\section*{Freezing of a spin-polarised two-dimensional electron fluid}

A uniform electron fluid can lower its energy by developing a density wave with the periodicity of a triangular crystal. This guide derives the energy of that wave, the point where the fluid becomes locally unstable, and the reason why freezing comes first. Cover the lines after each \emph{Predict} until you have an answer.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The electrons are fully spin-polarised, occupy one parabolic band of mass $m$ in two dimensions, and are at zero temperature. A rigid neutralising background fixes the mean density $n_0$. The area is $A$, and the electron number is $N_e=n_0A$.
\item The interaction is $v(q)=e^2/(2\varepsilon_0\kappa q)$, with a constant dielectric constant $\kappa$.
\item The exchange-correlation energy is expanded to second order about the fluid. Its second-order kernel is written $-v(q)G_{\rm loc}(q)$, which defines the static local-field factor $G_{\rm loc}$.
\item The non-interacting kinetic energy $T_s[n]$ is kept to higher order. Its expansion coefficients are the zero-temperature limits of those at temperature $\tau>0$, and the remainder after the cubic term is of fourth order in the wave amplitude.
\end{enumerate}

Fourier components are defined by $n(\mathbf r)=n_0+\sum_{\mathbf G\neq0}n_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, with $\mathbf G$ in the reciprocal lattice.

\subsection*{Step 1: the energy functional}

The first-order exchange-correlation term vanishes: in a uniform fluid $\delta E_{xc}/\delta n$ is constant, and the density change integrates to zero. The Hartree energy is quadratic. Hence
\begin{equation}
\frac{\Delta E}{A}=\frac{\Delta T_s}{A}+\frac12\sum_{\mathbf G\ne0}v(G)\,[1-G_{\rm loc}(G)]\,|n_{\mathbf G}|^2 .
\label{functional}
\end{equation}

\emph{Predict: what sign must the bracket take if the crystal is to win?}

The filled Fermi disc is the ground state of the free electrons, so no state with another density has a lower kinetic energy, and $\Delta T_s\ge0$. A negative $\Delta E$ therefore requires $G_{\rm loc}(G)>1$ for at least one $\mathbf G$ present in the wave. If the wave contains the first star alone, the condition applies there.

\subsection*{Step 2: the first star}

A triangular lattice of spacing $d$ with one electron per cell has $n_0=2/(\sqrt3\,d^2)$, and its six shortest reciprocal vectors have length $G=4\pi/(\sqrt3\,d)$. For polarised electrons $n_0=k_F^2/(4\pi)$. Eliminating $d$ gives
\begin{equation}
G^2=\frac{8\pi^2n_0}{\sqrt3},\qquad \frac{G}{k_F}=\sqrt{\frac{2\pi}{\sqrt3}} .
\label{star}
\end{equation}
The ratio is 1.90. It lies between $\sqrt3$ and $2$, which will decide both kinetic coefficients.

Take a wave with equal real amplitudes on this star, $n_{\mathbf G}=\nu$, and define $x=\nu/n_0$. At a lattice site the density is $n_0(1+6x)$. For $x>0$ its minimum is $n_0(1-3x)$, so a non-negative density needs $x\le1/3$.

\subsection*{Step 3: free electrons in a weak periodic potential}

To find $T_s$, apply a potential with $V_{\mathbf G}=U$ on the first star. Let $f$ be the Fermi function at temperature $\tau$ and chemical potential $\mu$, and let $\Omega$ be the grand potential. Then $d\Omega/d\lambda=\mathrm{Tr}\,[Vf(h_0+\lambda V)]$. Write $f(h_0+\lambda V)$ as a contour integral over the resolvent and expand the resolvent in $\lambda V$. The contour integral of $f(z)/\prod_i(z-\varepsilon_i)$ is the divided difference $f[\varepsilon_1,\varepsilon_2,\dots]$. Integrating $\lambda^{p-1}$ from 0 to 1 gives the factor $1/p$ at order $p$:
\begin{equation}
\frac{\Delta\Omega}{A}=\frac{\chi_0}{2}\sum_{\mathbf G}|V_{\mathbf G}|^2+\frac{\Lambda}{3}\sum_{\mathbf G_1+\mathbf G_2+\mathbf G_3=0}V_{\mathbf G_1}V_{\mathbf G_2}V_{\mathbf G_3}+\dots
\label{omega}
\end{equation}
\begin{equation}
\chi_0=\int\!\frac{d^2k}{(2\pi)^2}\,f[\varepsilon_1,\varepsilon_2],\qquad
\Lambda=\int\!\frac{d^2k}{(2\pi)^2}\,f[\varepsilon_1,\varepsilon_2,\varepsilon_3].
\end{equation}
The energies belong to the successive momenta of a closed path, $\mathbf k$, $\mathbf k+\mathbf G_1$ and, for $\Lambda$, $\mathbf k+\mathbf G_1+\mathbf G_2$.

\emph{Predict: how many ordered triples close a triangle?}

Choose $\mathbf G_1$ in six ways. Then $\mathbf G_2$ must be turned from it by $+120^\circ$ or $-120^\circ$, and $\mathbf G_3$ follows. There are 12 triples, so
\begin{equation}
\frac{\Delta\Omega}{A}=3\chi_0U^2+4\Lambda U^3+O(U^4).
\label{omegaU}
\end{equation}

\subsection*{Step 4: the quadratic coefficient}

For smooth $f$, the Hermite--Genocchi formula gives $f[\varepsilon_1,\varepsilon_2]=\int_0^1dy\,f'(y\varepsilon_1+(1-y)\varepsilon_2)$. Completing the square turns the argument into $\hbar^2p^2/2m+E_0$, where $\mathbf p$ is a shifted momentum and $E_0=\hbar^2G^2y(1-y)/2m$. With the density of states $D=m/(2\pi\hbar^2)$, the momentum integral is $D\int_0^\infty d\varepsilon\,f'(\varepsilon+E_0)=-Df(E_0)$.

\emph{Predict: what is $f(E_0)$ at zero temperature?}

Since $y(1-y)\le1/4$ and $G<2k_F$, $E_0$ lies below $\mu=\hbar^2k_F^2/2m$ for every $y$. Thus $f(E_0)\to1$ and
\begin{equation}
\chi_0(G)=-D .
\label{chi}
\end{equation}

\subsection*{Step 5: the triangle coefficient}

The same formula for three energies reads
\begin{equation}
f[\varepsilon_1,\varepsilon_2,\varepsilon_3]=\int dy_1dy_2\,f''(y_1\varepsilon_1+y_2\varepsilon_2+y_3\varepsilon_3),
\end{equation}
with $y_i\ge0$ and $y_3=1-y_1-y_2$. The three momenta form an equilateral triangle of side $G$. Completing the square now leaves
\begin{equation}
E_0=\frac{\hbar^2G^2}{2m}\,s,\qquad s=y_1y_2+y_2y_3+y_3y_1 .
\end{equation}
The momentum integral of $f''$ is $-Df'(E_0)$, which tends to $D\,\delta(E_0-\mu)$. Therefore
\begin{equation}
\Lambda=\frac{2mD}{\hbar^2G^2}\int dy_1dy_2\;\delta\!\left(s-\frac{k_F^2}{G^2}\right).
\label{delta}
\end{equation}

\emph{Predict: what shape is the curve of constant $s$?}

Put $y_1=1/3+u$ and $y_2=1/3+w$. Then $s=1/3-\rho$ with $\rho=u^2+uw+w^2$, so the curve is an ellipse about the centre of the integration region. On the edges of the region $s\le1/4$. The level $s=k_F^2/G^2$ lies between $1/4$ and $1/3$ because $\sqrt3<G/k_F<2$, so the whole ellipse fits inside.

The area within the ellipse is $2\pi\rho/\sqrt3$. Its derivative with respect to $\rho$, namely $2\pi/\sqrt3$, is the integral in \eqref{delta}. Using $m/\hbar^2=2\pi D$ and then \eqref{star},
\begin{equation}
\Lambda=\frac{4\pi mD}{\sqrt3\,\hbar^2G^2}=\frac{8\pi^2D^2}{\sqrt3\,G^2}=\frac{D^2}{n_0}.
\label{lambda}
\end{equation}

\subsection*{Step 6: from potential to density}

The first forms of $\Lambda$ in \eqref{lambda} and $\chi_0$ in \eqref{chi} do not depend on $\mu$ at fixed $G$. Hence $-\partial(\Delta\Omega/A)/\partial\mu$ vanishes through third order, and the mean density stays at $n_0$ to that order. Differentiating \eqref{omegaU} with respect to $U$ gives $6\nu$, so
\begin{equation}
\nu=-DU+2\Lambda U^2,\qquad U=-\frac{\nu}{D}+\frac{2\Lambda\nu^2}{D^3}+O(\nu^3).
\end{equation}
The kinetic energy is the Legendre transform $\Delta T_s/A=\Delta\Omega/A-6U\nu$. Potentials of order $\nu^2$ on other stars are needed to keep the density on the first star. The transform is stationary with respect to the potential, so they change it at order $\nu^4$.

\emph{Predict: does the cubic term favour density peaks or density holes at the lattice sites?}

Substitution gives
\begin{equation}
\frac{\Delta T_s}{A}=\frac{3\nu^2}{D}-\frac{4\Lambda\nu^3}{D^3}+O(\nu^4).
\end{equation}
With $\Lambda=D^2/n_0$ and the Fermi energy $\varepsilon_F=n_0/D$, this becomes
\begin{equation}
\frac{\Delta T_s}{N_e\varepsilon_F}=3x^2-4x^3+O(x^4).
\label{kinetic}
\end{equation}
The cubic term lowers the energy for $x>0$, so it favours peaks at the sites.

\subsection*{Step 7: spinodal and first-order freezing}

The interaction part of \eqref{functional} is $3v(G)[1-G_{\rm loc}(G)]\nu^2$ for six equal amplitudes. Define the effective Bohr radius $a_B^*=4\pi\varepsilon_0\kappa\hbar^2/(me^2)$. Then $Dv(G)=1/(Ga_B^*)$, and
\begin{equation}
\frac{\Delta E}{N_e\varepsilon_F}=3\alpha x^2-4x^3+O(x^4),\qquad
\alpha=1-\frac{G_{\rm loc}(G)-1}{Ga_B^*}.
\label{landau}
\end{equation}
The fluid loses local stability against this wave at $\alpha=0$. By \eqref{chi}, this is the condition
\begin{equation}
v(G)[1-G_{\rm loc}(G)]\chi_0(G)=1,\qquad\text{or}\qquad G_{\rm loc}(G)=1+Ga_B^* .
\label{spinodal}
\end{equation}

\emph{Predict: as $\alpha$ falls towards zero, does the fluid remain the lowest state until the spinodal?}

Try $x=3\alpha/2$ with small $\alpha>0$. The first two terms of \eqref{landau} sum to $-27\alpha^3/4$, while the remainder is of order $\alpha^4$. A crystal therefore already has lower energy while the fluid is still a local minimum. When the two energies become equal, $\alpha$ is positive, so the quadratic term keeps the energy above that of the fluid for sufficiently small nonzero $|x|$. The competing state has a finite amplitude, and freezing is first order.

To locate it, close the expansion with an assumed positive quartic term $bx^4$ and no higher terms. Equal energy and zero slope at $x\neq0$ require
\begin{equation}
3\alpha-4x+bx^2=0,\qquad 6\alpha-12x+4bx^2=0 .
\end{equation}
Subtracting twice the first equation from the second gives $2bx^2=4x$, hence
\begin{equation}
x_f=\frac2b,\qquad \alpha_f=\frac4{3b},\qquad
G_{\rm loc}^{\,f}=1+\left(1-\frac4{3b}\right)Ga_B^* .
\label{freezing}
\end{equation}
The bound $x_f\le1/3$ requires $b\ge6$. Beyond freezing, the crystal minimum is the larger root of $2bx^2-6x+3\alpha=0$:
\begin{equation}
x_c=\frac{3+\sqrt{9-6\alpha b}}{2b}.
\label{minimum}
\end{equation}

\subsection*{Numerical illustration: a polarised semiconductor channel}

Consider a model single-valley channel with density 10¹¹~cm$^{-2}$, assumed mass 0.5$\,m_e$ and assumed dielectric constant 5. Take the assumed values $b=$ 8 and $G_{\rm loc}(G)=$ 1.10.

\emph{Predict: will the channel be a stable fluid, a metastable fluid or an unstable one?}

\begin{enumerate}
\item The first star has $G=$ 0.214~nm$^{-1}$, or 1.90$\,k_F$. The effective Bohr radius is 0.529~nm, and the Fermi energy is 0.958~meV.
\item Equation \eqref{freezing} places freezing at $G_{\rm loc}=$ 1.094. Equation \eqref{spinodal} places the spinodal at $G_{\rm loc}=$ 1.113.
\item The assumed local-field factor lies between them, with $\alpha=$ 0.115. The fluid is locally stable against the first-star wave, but the crystal has lower energy.
\item Equation \eqref{minimum} gives $x_c=$ 0.304. The density ranges from 0.0875$\,n_0$ to 2.82$\,n_0$, so it is positive everywhere.
\item Inserting $x_c$ into $3\alpha x^2-4x^3+bx^4$ and multiplying by $\varepsilon_F$ gives an energy change of −0.0117~meV per electron.
\end{enumerate}

Within this model, the channel is a metastable fluid whose lower-energy state is a triangular crystal.

At freezing the crystal minimum is level with the uniform fluid, whereas in the channel, at $G_{\rm loc}=$ 1.10, it lies below. The curves show the energy change per electron, in units of $\varepsilon_F$, against the wave amplitude $x$ for these two cases, with the density, mass, dielectric constant and $b=$ 8 held fixed. In both cases a barrier separates the fluid at $x=0$ from the crystal, and it is much lower in the channel than at freezing.

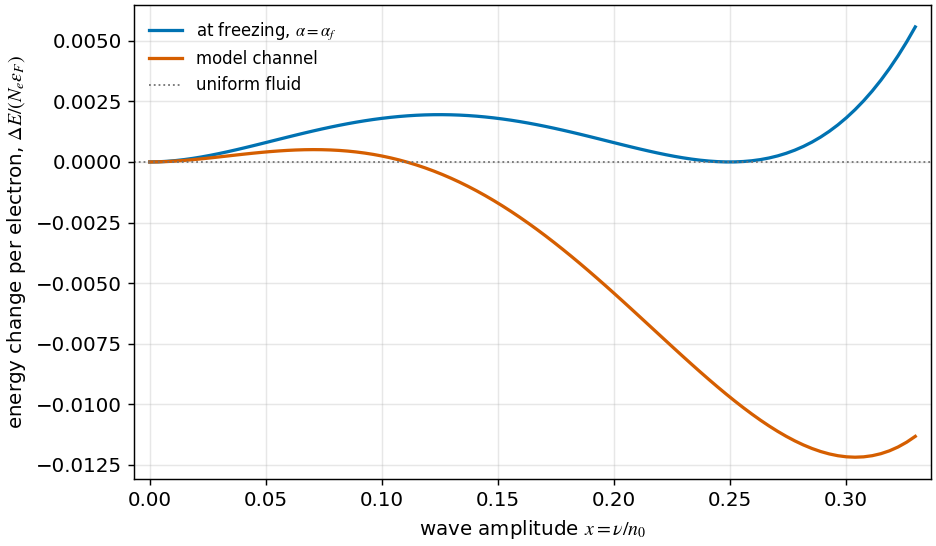

